# Inductance of a signal via inside a ring of ground vias

A signal via stands at the centre of a ring of $N$ equal ground vias, evenly spaced at radius $D$. All vias have radius $a$. The problems below lead to the external loop inductance per length $L'$, which counts the magnetic flux between via surfaces and leaves out the flux inside the metal.

**Premises.**

- The vias are parallel to $z$ and the field does not vary along $z$.
- The permeability is $\mu_0$ everywhere, and current flows in the vias alone.
- The current density in each via is symmetric about the axis of that via.
- The radius $a$ is much less than every centre-to-centre spacing.
- The ground vias are joined at both ends by conductors that add no voltage difference between them.

**Conventions.** Currents are positive along $+z$. The signal via carries $+I$ and the ground vias carry $-I$ in total. Alternating quantities vary as $e^{j\omega t}$. All spacings are measured between centres.

## Problem 1: The potential on a via surface

Find the vector potential of one via carrying current $I_j$. Then average it over the perimeter of the same via, and over the perimeter of another via at spacing $d$.

**Solution.** By Ampère's law and the axial symmetry of the current, the field at distance $r\ge a$ from the axis is

$$B_\varphi=\frac{\mu_0 I_j}{2\pi r}.$$

The vector potential has a $z$ component alone, with $B_\varphi=-dA/dr$. Integration gives

$$A(r)=-\frac{\mu_0 I_j}{2\pi}\ln\frac{r}{r_0},$$

where $r_0$ is an arbitrary reference length.

On the via's own perimeter $r=a$ at every point, so the average of $\ln r$ is $\ln a$.

For the other via, the perimeter is a circle of radius $a$ whose centre lies at distance $d$ from the source axis. The function $\ln r$ is harmonic in the disc bounded by this circle, because the source axis lies outside it. By the mean-value theorem for harmonic functions, its average over the circle equals its value at the centre:

$$\frac{1}{2\pi}\int_0^{2\pi}\ln\sqrt{d^2+a^2-2ad\cos\theta}\;d\theta=\ln d .$$

On that circle $r$ lies between $d-a$ and $d+a$. A single point therefore departs from the average by at most $-\ln(1-a/d)$, which tends to zero as $a/d\to0$. For thin vias each surface thus has one well-defined potential.

## Problem 2: From potential to loop inductance

Express the flux per length between the signal via and a ground via through their surface potentials, and show that $r_0$ drops out.

**Solution.** Take a rectangular loop of length $\ell$ that runs up the signal surface and down the ground surface. Stokes' theorem turns the flux through the loop into the line integral of $\mathbf A$. The two short sides are perpendicular to $\mathbf A$ and contribute nothing, so

$$\frac{\Phi}{\ell}=A_s-A_g .$$

Here $A_s$ and $A_g$ are the perimeter averages for the signal via and the ground via. The loop inductance per length is

$$L'=\frac{A_s-A_g}{I}.$$

By superposition and Problem 1, the average potential of via $k$ is

$$A_k=-\frac{\mu_0}{2\pi}\sum_j I_j\ln\frac{d_{kj}}{r_0},\qquad d_{kk}=a .$$

The reference length enters as $(\mu_0/2\pi)\ln r_0\sum_j I_j$. The currents add up to zero, so this term vanishes and $r_0$ can be omitted.

## Problem 3: How the return current divides

Show that each ground via carries $-I/N$.

**Solution.** Let $Z_i$ be the internal impedance per length of a ground via. It is the same for all of them and has a positive real part. The voltage drop per length along ground via $k$ is $Z_iI_k+j\omega A_k$. Since the ground vias are joined at both ends, this drop has one common value $G$:

$$Z_iI_k+j\omega A_k=G\qquad\text{for every ground via } k .$$

*Equal currents satisfy the condition.* A rotation by $2\pi/N$ maps the ring onto itself and leaves the signal via in place. With equal ground currents, all ground vias therefore have the same $A_k$, and hence the same voltage drop.

*No other division does.* Suppose two solutions exist for the same $I$, and let $\delta_k$ be the difference of their ground currents. Both sets add up to $-I$, so $\sum_k\delta_k=0$. The signal contribution cancels in the difference, which leaves

$$Z_i\delta_k+j\omega\sum_m M_{km}\delta_m=G',\qquad M_{km}=-\frac{\mu_0}{2\pi}\ln\frac{d_{km}}{r_0},$$

with a common constant $G'$. Multiply by $\delta_k^*$ and sum over $k$. The right side vanishes because the $\delta_k$ add up to zero:

$$Z_i\sum_k|\delta_k|^2+j\omega\sum_{k,m}\delta_k^*M_{km}\delta_m=0 .$$

The matrix $M$ is real and symmetric, so the double sum is real and the second term is purely imaginary. The real part of the equation is then

$$\operatorname{Re}(Z_i)\sum_k|\delta_k|^2=0 .$$

Hence every $\delta_k$ is zero, and each ground via carries $-I/N$.

## Problem 4: The product of distances around the ring

Find the product of the distances from one ground via to the other $N-1$ ground vias.

**Solution.** Two points on the ring separated by the angle $2\pi k/N$ are joined by a chord of length

$$d_k=2D\sin\frac{\pi k}{N},\qquad k=1,\dots,N-1 .$$

To multiply the sines, let $w=e^{2\pi j/N}$. The $N$ roots of $z^N-1$ are the powers of $w$. Dividing out the root $z=1$ gives

$$1+z+\dots+z^{N-1}=\prod_{k=1}^{N-1}(z-w^k).$$

At $z=1$ the left side is $N$. On the right, each factor has modulus $|1-w^k|=2\sin(\pi k/N)$. Taking moduli yields

$$\prod_{k=1}^{N-1}2\sin\frac{\pi k}{N}=N .$$

The product of the distances is therefore

$$\prod_{k=1}^{N-1}d_k=N D^{N-1}.$$

For $N=1$ the product is empty and equals 1, in agreement with the formula.

## Problem 5: The inductance for N ground vias

Combine the results into a formula for $L'$.

**Solution.** *Signal via.* Its own current $I$ contributes $\ln a$. The $N$ ground vias, each with current $-I/N$, stand at the same distance $D$:

$$A_s=-\frac{\mu_0I}{2\pi}\left[\ln a-N\cdot\frac1N\ln D\right]=\frac{\mu_0I}{2\pi}\ln\frac Da .$$

*Ground via.* The signal via stands at distance $D$. The ground via's own current contributes $\ln a$, and the other ground vias contribute the logarithm of the product from Problem 4:

$$A_g=-\frac{\mu_0I}{2\pi}\left[\ln D-\frac1N\bigl(\ln a+\ln N+(N-1)\ln D\bigr)\right].$$

Collecting the terms in $\ln D$ leaves

$$A_g=-\frac{\mu_0I}{2\pi}\,\frac1N\left[\ln\frac Da-\ln N\right].$$

*Loop.* The difference $A_s-A_g$, divided by $I$, is

$$\boxed{L'=\frac{\mu_0}{2\pi}\left[\left(1+\frac1N\right)\ln\frac Da-\frac{\ln N}{N}\right]}$$

The term $\ln(D/a)$ with coefficient 1 comes from the signal via. The remaining part, $\frac1N\ln\frac{D}{Na}$, comes from the ground ring.

For $N=1$ the formula reduces to the two-wire line, $L'=(\mu_0/\pi)\ln(D/a)$.

The plot below shows $L'$ against $D/a$ for rings of 1, 2 and 4 ground vias, together with the signal via's term $(\mu_0/2\pi)\ln(D/a)$ alone. The height of each curve above that term is the contribution of the ground ring, which shrinks as vias are added. Going from one ground via to two lowers $L'$ more than going from two to four.

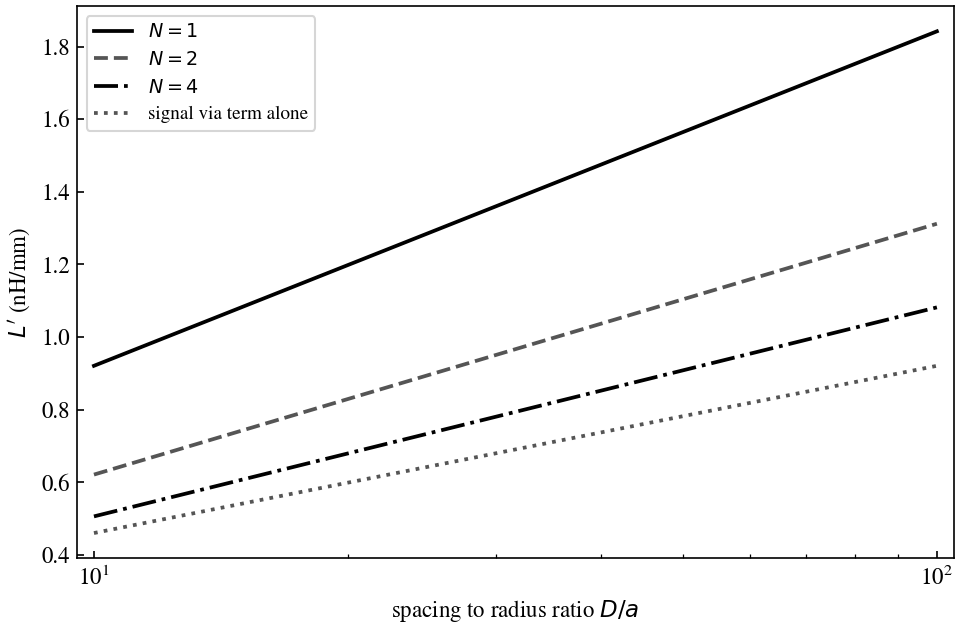

## Problem 6: One signal via between two ground vias

A signal via stands midway between two opposite ground vias. Each via has a diameter of 10 µm, and the spacing from the signal via to each ground via is 50 µm.

(a) Find $L'$.
(b) Find the change when one ground via is removed.
(c) Find how much the result shifts if the flux is taken between the nearest surface points instead of between perimeter averages.

**Solution.** (a) The two ground vias form a ring with $N=2$ and $D=$ 50 µm. The radius is half the diameter, $a=$ 5.0 µm, so $D/a=$ 10. The general formula becomes

$$L'_2=\frac{\mu_0}{2\pi}\left[\frac32\ln\frac Da-\frac12\ln2\right].$$

The first term in the bracket is 3.454 and the second subtracts 0.3466. The result is

$L'_2=$ **0.621 nH/mm**, which is the same number in pH/µm.

(b) With one ground via left, $N=1$ and

$$L'_1=\frac{\mu_0}{\pi}\ln\frac Da .$$

This gives 0.921 nH/mm. Subtracting the two formulas shows what the second ground via saves:

$$L'_1-L'_2=\frac{\mu_0}{4\pi}\ln\frac{2D}{a}.$$

The saving is 0.300 nH/mm, or 32.5 % of the inductance with a single ground via.

(c) Put the signal axis at $x=0$ and the ground axes at $x=\pm D$. Between the signal via and the ground via at $+D$, the field normal to the plane of the vias is

$$B(x)=\frac{\mu_0I}{2\pi}\left[\frac1x+\frac{1}{2(D-x)}-\frac{1}{2(D+x)}\right].$$

The first two terms have the same sign because the signal current and the near return current flow in opposite directions on opposite sides of the gap. The far return current opposes them. Integrating from $x=a$ to $x=D-a$ and dividing by $I$ gives

$$L'_{\text{near}}=\frac{\mu_0}{2\pi}\left[\frac32\ln\frac{D-a}{a}-\frac12\ln\frac{2D-a}{D+a}\right].$$

Its value is 0.605 nH/mm, which is 2.7 % below the result of part (a). As $a/D\to0$, the ratio $(D-a)/D$ tends to 1 and $(2D-a)/(D+a)$ tends to 2, so the difference between the two inductances vanishes. The shift thus measures how far the choice of surface points matters at this spacing, with the current in each via kept symmetric about its axis.